Dear colleague,

My first attempt below at the history of your chirped Cs hyperfine inversion is **wrong**; the repair follows it.

Take two levels without decay in the rotating-wave approximation, $H=\frac\hbar2(\Omega\sigma_x-\beta T\sigma_z)$, starting in the lower state at time $T=-\infty$. The numbers belong to this model, with assumed $\Omega/2\pi=$ 10 kHz and $\beta/2\pi=$ 50 kHz/ms. We work to leading order in $\epsilon=\beta/\Omega^2=$ 0.0796.

Put $x=\beta T/\Omega$ and $\cot\theta=-x$. In natural time $t=\int_0^x\sqrt{1+s^2}\,ds$ (primes mean $d/dt$) the gap is unity and $\theta'=(1+x^2)^{-3/2}$. The adiabatic states are $u_+=(\cos\frac\theta2,\sin\frac\theta2)$ and $u_-=(-\sin\frac\theta2,\cos\frac\theta2)$. For $\psi\propto u_-+ru_+$, Schrödinger's equation becomes

$$r'=-\frac{ir}{\epsilon}+\frac{\theta'}2(1+r^2).\tag{1}$$

The gap closes at $x=\pm i$, or $t=\pm it_c$ with $t_c=\pi/4$. There $d\theta/dx$ has poles of strength $1/2$ and $t\mp it_c\propto(x\mp i)^{3/2}$, as at a generic simple zero of the squared gap. Hence $\theta'\simeq\gamma/(t_c\pm it)$ with $\gamma=1/3$.

**The wrong attempt.** The Landau–Zener formula gives the final amplitude $e^{-t_c/\epsilon}$. Berry's error-function step and the adiabatic amplitude share their initial and final values, so identify them:

$$|r|\overset{\text{wrong}}{=}\tfrac12e^{-t_c/\epsilon}\left[1+\operatorname{erf}\frac{t}{\sqrt{2\epsilon t_c}}\right].\tag{2}$$

Projecting on $u_+$ at resonance would then give you a population of 6.69 × 10⁻¹⁰.

**The symptom.** Balancing the right side of (1) gives $r\simeq-i\epsilon\theta'/2$. The population rises to $\epsilon^2/4$ and falls again, whereas (2) is monotone and exponentially small.

**The faulty line** is (2). Bases differing by a rotation of order $\epsilon\theta'$ agree at both ends, so shared end values do not fix the history.

**The repair.** Expanding $r\sim\sum_{k\ge1}\epsilon^kr_k$ in (1) gives

$$r_1=-\frac{i\theta'}2,\qquad r_{k+1}=ir_k'-\frac{i\theta'}2\sum_{j=1}^{k-1}r_jr_{k-j}.$$

The $n$th superadiabatic basis is orthonormal, with lower state proportional to $u_-+R_nu_+$, where $R_n=\sum_{k=1}^n\epsilon^kr_k$. To leading order its upper amplitude is, up to a phase, $c=e^{it/\epsilon}(r-R_n)$, and $c'\simeq i\epsilon^nr_{n+1}e^{it/\epsilon}$.

Near $it_c$, $r_k\simeq-ia_k(t_c+it)^{-k}$, with $a_1=g=\gamma/2$ and $a_{k+1}=ka_k-g\sum_ja_ja_{k-j}$. The formal solution, with rising factorials $(g)_m$, is

$$\sum_ka_kw^k=-\frac wg\frac{d\ln D}{dw},\qquad D=\sum_{m\ge0}\frac{(g)_m(-g)_m}{m!}w^m.$$

Because they grow factorially, the late coefficients of $D$ and $\ln D$ agree asymptotically, so $a_k/(k-1)!\to g\prod_{j\ge1}(1-g^2/j^2)=\sin(\pi g)/\pi$. Darboux's method adds both singularities:

$$r_k\simeq-\frac{i\sin\pi g}{\pi}(k-1)!\left[(t_c+it)^{-k}-(-1)^k(t_c-it)^{-k}\right].$$

Truncate at the smallest term, with $n$ the integer nearest $t_c/\epsilon$. For $t=O(\sqrt\epsilon)$, Stirling's formula turns the first contribution into

$$c'\simeq\sin(\pi g)\sqrt{\frac2{\pi\epsilon t_c}}\;e^{-t_c/\epsilon}\,e^{-t^2/(2\epsilon t_c)}.$$

The second has the same envelope but oscillates as $e^{2it/\epsilon}$, so its integral is smaller by order $\sqrt\epsilon$. Integrating from $c(-\infty)=0$,

$$c\simeq2\sin\frac{\pi\gamma}2\;e^{-t_c/\epsilon}\;\frac12\left[1+\operatorname{erf}\frac{t}{\sqrt{2\epsilon t_c}}\right].$$

For $\gamma=1/3$ this is the right side of (2), which therefore describes the optimal superadiabatic basis, here $n=$ 10.

**The size of the error.** At resonance the adiabatic population is $\epsilon^2/4=$ 0.00158, so (2) is too small by the factor $\epsilon^2e^{2t_c/\epsilon}=$ 2.4 × 10⁶. The parabolic-cylinder solution of the linear sweep gives resonance populations of 0.00165 in the adiabatic basis and 6.69 × 10⁻¹⁰ in the optimal one.

The step has the time scale $\sqrt{\pi/(2\beta)}=$ 0.0707 ms, but the transient $\epsilon\theta'/2$ exceeds its full height throughout $|T|<$ 1.82 ms. Your final inversion error is the same in both bases: $e^{-2t_c/\epsilon}=$ 2.68 × 10⁻⁹.

The crossing of the two curves at $T=$ 1.82 ms comes long after the step has levelled off at this value. They are the leading-order populations for $\Omega/2\pi=$ 10 kHz and $\beta/2\pi=$ 50 kHz/ms: the transient $(\epsilon\theta'/2)^2$ of the adiabatic basis and the step $|c|^2$ of the optimal one, which is the square of (2). At resonance you can see the factor 2.4 × 10⁶ that separates them.

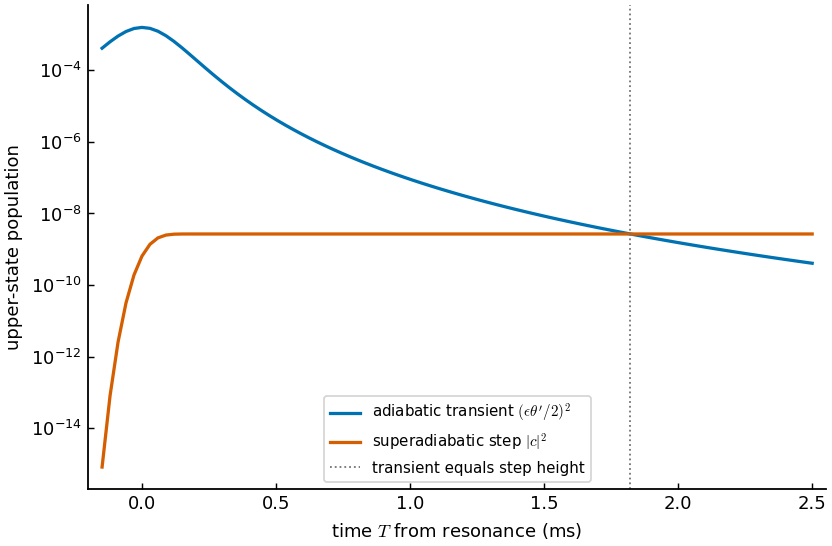

